\section*{Pad capacitance and the cutoff frequency of a GaN-on-silicon HEMT}

\textbf{Conventions.} Small signals vary as $e^{st}$, $s=j\omega$. Terminal currents count positive into the device. The external drain is shorted to the external source. Intrinsic elements: $g_m$, $g_d$, $C_{gs}$, $C_{gd}$. The resistances $R_s$, $R_d$ each contain an alloyed contact and the ungated channel beside it; $R=R_s+R_d$. Series gate resistance is set to zero. The low-frequency law $i_g/i_d=s\tau$, extrapolated to unit magnitude, defines $f_T=1/(2\pi\tau)$.

\textbf{Assumption examined.} All gate current enters the intrinsic capacitances; the gate pad has no capacitance to the source terminal.

\subsection*{Where it enters}

Let $v$ and $u$ be the intrinsic gate--source and drain--source voltages. At order $s^0$ the gate current vanishes, so
\begin{equation}
i_d=g_mv+g_du,\qquad u=-Ri_d
\quad\Rightarrow\quad
i_d=\frac{g_mv}{1+g_dR}.
\end{equation}
The gate current has an explicit factor $s$, so these voltages suffice at first order:
\begin{equation}
i_g=s\left[C_{gs}v+C_{gd}(v-u)\right].
\end{equation}
The assumption enters here: no other term is present. Inserting $u=-Ri_d$ and dividing by $i_d$,
\begin{equation}
\tau_0=\frac{C_{gs}+C_{gd}}{g_m}\,(1+g_dR)+C_{gd}R .
\end{equation}

\subsection*{Correction when it is dropped}

Connect $C_p$ from gate pad to source terminal. It sees the terminal voltage, which includes the drop across $R_s$:
\begin{equation}
v_G=v+R_si_d,\qquad i_p=sC_pv_G .
\end{equation}
The drain current at order $s^0$ is unchanged. Adding $i_p$ to $i_g$ gives $\tau=\tau_0+\Delta\tau$ with
\begin{equation}
\Delta\tau=C_p\left[\frac{1+g_dR}{g_m}+R_s\right]
=C_p\,\frac{1+g_mR_s+g_dR}{g_m}.
\end{equation}
Merely adding $C_p$ to $C_{gs}$ in $\tau_0$ would miss the term $C_pR_s$. For the cutoff frequency,
\begin{equation}
\frac{f_T}{f_{T0}}=\frac{1}{1+\Delta\tau/\tau_0}
=1-\frac{\Delta\tau}{\tau_0}+O(C_p^2).
\end{equation}

\subsection*{Size in a model HEMT}

Assumed values for the whole device:

\begin{center}
\begin{tabular}{ll}
$g_m$, $g_d$ & 80 mA/V, 4 mA/V\\
$C_{gs}$, $C_{gd}$ & 200 fF, 20 fF\\
$R_s$, $R_d$ & 2.5 $\Omega$, 5 $\Omega$\\
pad side $L$, buffer thickness $t$ & 50 $\mu$m, 4 $\mu$m
\end{tabular}
\end{center}

The buffer is modelled as uniform GaN with its $c$ axis normal to the pad, and the silicon surface as a conducting plane tied to the source terminal. With edge fields omitted,
\begin{equation}
C_p=\frac{\varepsilon_0\varepsilon_\parallel L^2}{t}.
\end{equation}
The compiled static value $\varepsilon_\parallel=$ 10.4 (300 K, Ioffe Institute) gives $C_p=$ 57.6 fF. Then:

\begin{itemize}
\item $\tau_0=$ 2.98 ps, so $f_{T0}=$ 53.4 GHz.
\item $\Delta\tau=$ 0.885 ps, so $\Delta\tau/\tau_0=$ 29.7\%.
\item With the pad, $f_T=$ 41.2 GHz, a reduction of 22.9\%.
\end{itemize}

The linear term alone overstates the reduction, because $1/(1+x)>1-x$ for $x>0$.

The plot below shows both forms of $f_T$ against the pad side $L$, with edge fields omitted, the buffer thickness fixed at 4 $\mu$m and the transistor elements as in the table. They nearly coincide for small pads and separate as $L$ grows; at $L=$ 50 $\mu$m the linear form gives 37.5 GHz, against 41.2 GHz from the full expression.

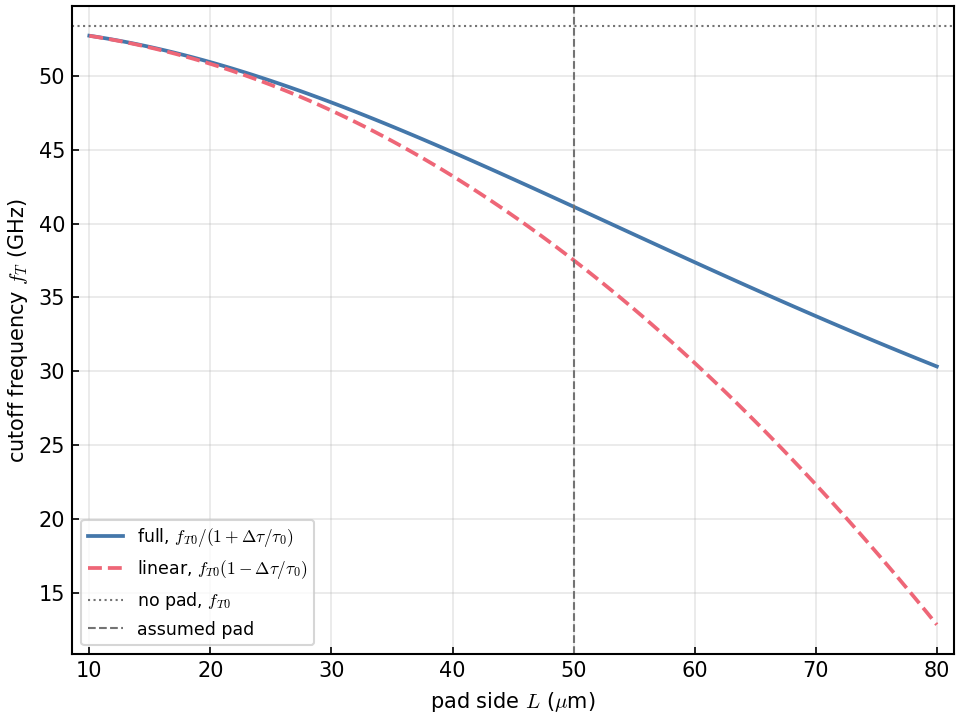

\textbf{Width scaling.} Multiply the gate width by $n$ at fixed pad, with conductances and intrinsic capacitances proportional to $n$ and resistances to $1/n$. Then $\tau_0$ is unchanged and $\Delta\tau\propto1/n$. Doubling the width lowers $\Delta\tau/\tau_0$ to 14.8\%.